Problem 1. The static current response

Lecturer: Take N electrons of charge −e and mass m in a plane of area S, with periodic boundaries and density n = N/S. In SI units the Hamiltonian is

H = Σᵢ [pᵢ + eA(rᵢ)]²/(2m) + V,

where the interaction V depends on differences of positions. The total vector potential A is static and lies in the plane; the coupling to spin waits until Problem 6. At A = 0 the Hamiltonian H₀ has eigenstates |ν⟩ and energies E_ν. Assume that its ground state |0⟩ is nondegenerate and uniform, and for large S isotropic and mirror symmetric. Find the current to first order in A.

Solution

Student: The linear term of H is e∫jᵖ·A d²r, with the paramagnetic current jᵖ(r) = Σᵢ [pᵢδ(r − rᵢ) + δ(r − rᵢ)pᵢ]/(2m). Why not just average jᵖ in the perturbed state?

Lecturer: Because the velocity is (p + eA)/m. To first order the particle current is j = jᵖ + enA/m, and the electric current is J = −ej. For a wave A exp(iq·r) + c.c., define the zero-frequency response by j_α = e Σ_β χ_αβ(q) A_β. By symmetry the tensor has a longitudinal component χ_L along q and a transverse component χ_T across it. With jᵖ(q) = ∫jᵖ(r) exp(−iq·r) d²r, perturbation theory gives, for a = L or T,

χ_a(q) = n/m + χᵖ_a(q),
χᵖ_a(q) = −(2/S) Σ_(ν≠0) |⟨ν|jᵖ_a(q)|0⟩|²/(E_ν − E₀).  (1)

The factor 2 collects the contributions of q and −q, which time reversal makes equal. The term n/m is called diamagnetic.

Problem 2. The longitudinal response

Lecturer: Show that χ_L vanishes at every q ≠ 0.

Solution

Lecturer: A longitudinal wave is a gradient, A = ∇Λ. The unitary operator U = exp[−(ie/ħ) Σᵢ Λ(rᵢ)] obeys (pᵢ + e∇Λ)U = Upᵢ. The new ground state is therefore U|0⟩, and it carries the same current as |0⟩, namely none:

χ_L(q) = 0.  (2)

Student: I distrust that. Every term of the sum in (1) depends on V. How can the total be −n/m for any interaction?

Lecturer: Use the density operator ρ(q) = Σᵢ exp(−iq·rᵢ). It commutes with V, so the kinetic energy fixes both commutators:

[H₀, ρ(q)] = −ħq jᵖ_L(q),
[ρ(−q), [H₀, ρ(q)]] = Nħ²q²/m.

The ground-state average of the second is the f-sum rule of the density response,

Σ_ν (E_ν − E₀) |⟨ν|ρ(q)|0⟩|² = Nħ²q²/(2m).

The first gives ⟨ν|jᵖ_L|0⟩ = −(E_ν − E₀)⟨ν|ρ|0⟩/(ħq). Insert that in (1).

Student: Then χᵖ_L = −[2/(Sħ²q²)] Nħ²q²/(2m) = −n/m, and V has dropped out.

Problem 3. The sum rule and the susceptibility

Lecturer: Take S → ∞ first and q → 0 afterwards. Find a condition under which χ_T tends to zero, and relate χ_T to the orbital susceptibility.

Solution

Student: Why a condition? At q = 0 there is no difference between along and across, so gauge invariance should settle it.

Lecturer: Try the tensor K(δ_αβ − q_αq_β/q²) with constant K. It annihilates every gradient, so it is gauge invariant, yet χ_T = K. Its limit depends on the direction from which q approaches zero. Call a system normal if χ_αβ(q) has a limit independent of that direction. Now χ_xx equals χ_L for q along x and χ_T for q along y. In a normal system (2) therefore forces

lim_(q→0) χ_T(q) = 0, that is, lim_(q→0) χᵖ_T(q) = −n/m.  (3)

This is the diamagnetic sum rule.

Student: If the two terms cancel, what is left to be diamagnetic?

Lecturer: The next order in q. Take A along y, proportional to cos qx, so that the perpendicular field is B = ∂A_y/∂x. Define χ_orb by M = χ_orb B/μ₀ for slowly varying B, where M is the orbital moment per area; χ_orb is then a length. The magnetization current is J_y = −∂M/∂x = χ_orb q²A_y/μ₀, while Problem 1 gives J_y = −e²χ_T A_y. Provided the limit exists,

χ_orb = −μ₀e² lim_(q→0) χ_T(q)/q².  (4)

Since δH = −∫J·δA d²r, switching on the field changes the energy per area by e²χ_T⟨A²⟩/2, which tends to −χ_orb⟨B²⟩/(2μ₀); these brackets are spatial averages. The same steps hold in three dimensions, with volume in place of area and a dimensionless χ_orb.

Problem 4. Independent electrons in a plane

Lecturer: Set V = 0 and ε_k = ħ²k²/(2m), with g states per wave vector, counting spin and valleys. At zero temperature n = gk_F²/(4π), where k_F is the Fermi wave number. Calculate χ_T(q) and χ_orb.

Solution

Lecturer: Put q along x. The transverse current takes k to k + q with matrix element ħk_y/m, at an energy cost ħ²q(q + 2k_x)/(2m). With occupations f_k, each transition enters (1) with weight f_k(1 − f_(k+q)). Dropping the product f_k f_(k+q) leaves

χᵖ_T = −(4g/m) P∫ [d²k/(2π)²] f_k k_y²/[q(q + 2k_x)],  (5)

where P denotes the principal value.

Student: You have just thrown away the Pauli principle.

Lecturer: Under k_x → −k_x − q that product is unchanged and the denominator changes sign, so its principal-value integral is zero. Now put t = k_x/k_F and s = q/(2k_F). Integration over k_y gives (2/3)k_F³(1 − t²)^(3/2), hence

χᵖ_T = −(n/m) 2I(s)/(3πs),
I(s) = P∫₋₁¹ (1 − t²)^(3/2) dt/(t + s).

Split off one factor 1 − t² = (1 − s²) + (s − t)(s + t), and use the standard integral

P∫₋₁¹ √(1 − t²) dt/(t + s) = π[s − Θ(s − 1)√(s² − 1)],

with Θ the unit step. The piece containing (s − t)(s + t) contributes πs/2, so

I(s) = π[3s/2 − s³ + Θ(s − 1)(s² − 1)^(3/2)].

Student: The term 3s/2 gives −n/m and cancels the diamagnetic term, so this gas obeys (3). What remains is

χ_T(q) = [gq²/(24πm)] [1 − Θ(s − 1)(1 − 1/s²)^(3/2)].  (6)

Lecturer: Thus χ_T = nq²/(6mk_F²) throughout q ≤ 2k_F, and (4) gives the Landau susceptibility of the sheet,

χ_orb = −μ₀ge²/(24πm).  (7)

Equation (6) is plotted in units of n/m against s = q/(2k_F), for the gas at zero temperature, together with its paramagnetic part. As q → 0 that part tends to −n/m and cancels the diamagnetic term, and up to q = 2k_F the remainder is exactly the parabola that gives (7). Beyond 2k_F the total falls below the parabola and approaches n/m as the paramagnetic part dies away.

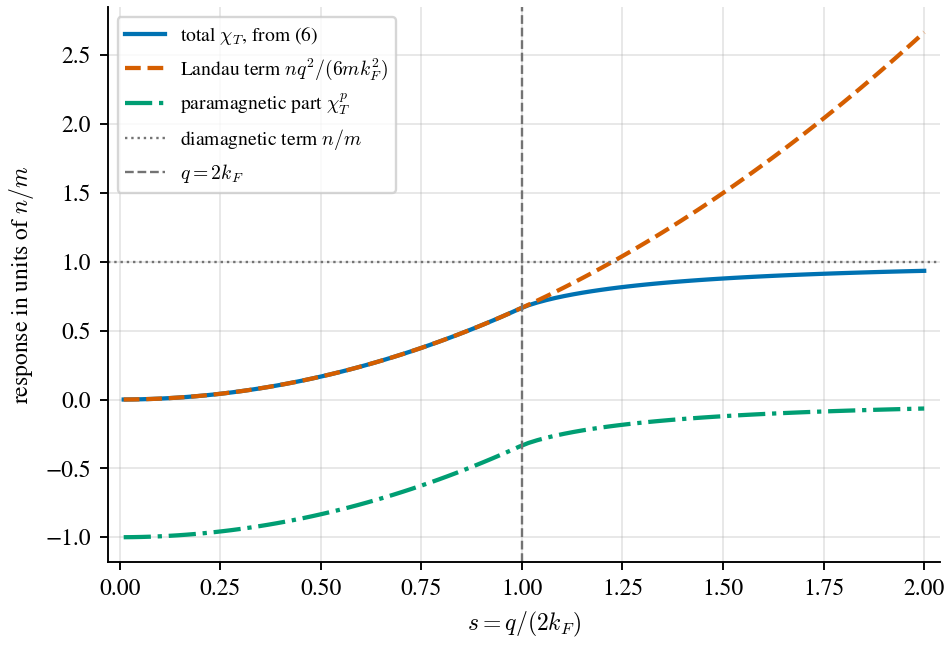

Problem 5. Temperature and Landau levels

Student: I object to (7). It contains no density, so an almost empty sheet would respond as strongly as a full one. And a uniform field creates Landau levels, which we never used.

Lecturer: Then extend (7) to a temperature T > 0, and check it against the Landau levels.

Solution

Lecturer: Equation (5) is linear in the occupations, which now follow the Fermi function f(ε) with chemical potential μ. Write f(ε) = ∫[−f′(E)] Θ(E − ε) dE. This averages zero-temperature gases over their Fermi energy E. Those with E < 0 are empty, and each of the others contributes (7). The last bracket of (6) lies between 0 and 1, so the limit q → 0 may be taken under the integral. The result is (7) times f(0).

The density of states per area is D = gm/(2πħ²), so n = Dk_BT ln[1 + exp(μ/k_BT)]. With E_F = n/D this gives f(0) = 1 − exp(−E_F/k_BT), and

χ_orb(T) = −[μ₀ge²/(24πm)] [1 − exp(−E_F/k_BT)].  (8)

At fixed T > 0 the response vanishes with the density.

Student: And the levels?

Lecturer: They lie at (l + 1/2)ħω_c, with l = 0, 1, 2, … and ω_c = eB/m, and each holds Dħω_c states per area. With φ(ε) = −k_BT ln[1 + exp((μ − ε)/k_BT)], the grand potential Ω is given by

Ω/S = Dħω_c Σ_l φ((l + 1/2)ħω_c).

For B → 0 at fixed T, the Euler–Maclaurin formula for midpoints yields

Ω/S = D∫₀^∞ φ(ε) dε + D(ħω_c)² φ′(0)/24 + O(B⁴).

Since φ′(0) = f(0), the B² term is ge²B²f(0)/(48πm). Taking M = −∂(Ω/S)/∂B reproduces (8).

Problem 6. The factor −1/3

Lecturer: Add spin energies ±g*μ_B B/2, where g* is the spin g-factor, μ_B = eħ/(2mₑ) and mₑ is the free-electron mass. Compare the orbital and spin susceptibilities, in two dimensions and in three.

Solution

Student: Each spin direction changes its density by ±(g*μ_B B/4) ∂n/∂μ, and each electron carries a moment ±g*μ_B/2. With ∂n/∂μ = Df(0), the Pauli susceptibility is χ_P = μ₀(g*μ_B/2)²Df(0). But that grows with m, while (8) falls. The ratio cannot be a fixed number.

Lecturer: Correct. The factor f(0) cancels and the masses remain:

χ_orb/χ_P = −(1/3) [2mₑ/(g*m)]².  (9)

Free electrons, with m = mₑ and g* taken as 2, have the ratio −1/3.

For three dimensions take T = 0, g = 2, and q and A in the xy plane. Each k_z with |k_z| < k_F labels an occupied two-dimensional gas, which contributes 1/(12πm) to the limit of χ_T/q². The integral of dk_z/(2π) supplies k_F/π. With n = k_F³/(3π²), to order q²,

χ_T = k_F q²/(12π²m) = nq²/(4mk_F²),
χ_orb = −μ₀e²k_F/(12π²m).  (10)

The density of states per volume is mk_F/(π²ħ²), so free electrons have χ_P = μ₀e²k_F/(4π²m), and again χ_orb = −χ_P/3. In Gaussian units, replace μ₀e² by e²/c² in (4), (7), (8) and (10).

Problem 7. A model of an AlAs quantum well

Lecturer: Model the well by independent electrons between hard walls an assumed distance w = 10 nm apart, with A constant across the well. Assume two uncoupled valleys, so that the assumed degeneracy is g = 4, and assume g* = 2. Each valley has an assumed heavy mass m₁ = 1.0 mₑ, along x for one valley and along y for the other, and an assumed light mass m₂ = 0.2 mₑ in the remaining directions. For n = 5 × 10¹¹ cm⁻², find the model's susceptibilities at zero temperature and at 10 K.

Solution

Student: Our formulas assume isotropy, and these valleys are ellipses.

Lecturer: For a valley with in-plane masses m_x and m_y, define m_d = √(m_x m_y) and rescale:

x′ = x√(m_x/m_d), A′_x = A_x√(m_d/m_x),

and likewise for y. The kinetic energy becomes isotropic with mass m_d. Areas are unchanged, and so is B, since both terms of the curl acquire the factor m_d/√(m_x m_y) = 1. Any longitudinal part of A′ drops out by (2). The energy −χ_orb⟨B²⟩/(2μ₀) per area is therefore that of an isotropic gas, and (7) to (9) hold with m = m_d = √(m₁m₂) = 0.447 mₑ for both valleys.

Student: Wouldn't a Hartree potential screen the response and bring in the dielectric constant?

Lecturer: Time reversal changes the sign of A and preserves the density, so the density has no term linear in A. A scalar potential determined by the density, such as the Hartree potential, is then unchanged at first order and screens nothing.

Student: We still need the electrons to stay in one subband.

Lecturer: The Fermi energy is E_F = n/D = 1.34 meV, and the second subband starts Δ = 3π²ħ²/(2m₂w²) = 56.4 meV above the first. Since μ < E_F, its states have occupations below exp[−(Δ − E_F)/k_BT] = 1.8 × 10⁻²⁸ at 10 K. We keep the lowest subband.

At zero temperature,

χ_orb = −4.20 × 10⁻¹⁵ m,
χ_P = 2.52 × 10⁻¹⁵ m,
χ_orb/χ_P = −1.67.

Spread over the well width, the orbital part is the volume susceptibility χ_orb/w = −4.20 × 10⁻⁷.

At 10 K both susceptibilities are multiplied by f(0) = 0.788, so that χ_orb = −3.31 × 10⁻¹⁵ m. As a check, sum the Landau levels numerically at B = 0.5 T, where ħω_c/k_BT = 0.150. The change ΔΩ from zero field at fixed μ gives −2μ₀ΔΩ/(SB²) = −3.31 × 10⁻¹⁵ m.

Student: So the orbital part outweighs the spin part, although for free electrons it is a third of it.

Lecturer: By (9) that happens when |g*| < 2mₑ/(√3 m_d), which is 2.58 for the assumed masses. The assumed |g*| lies below this value, so the model well is diamagnetic, with χ_orb + χ_P = −1.68 × 10⁻¹⁵ m at zero temperature and −1.32 × 10⁻¹⁵ m at 10 K.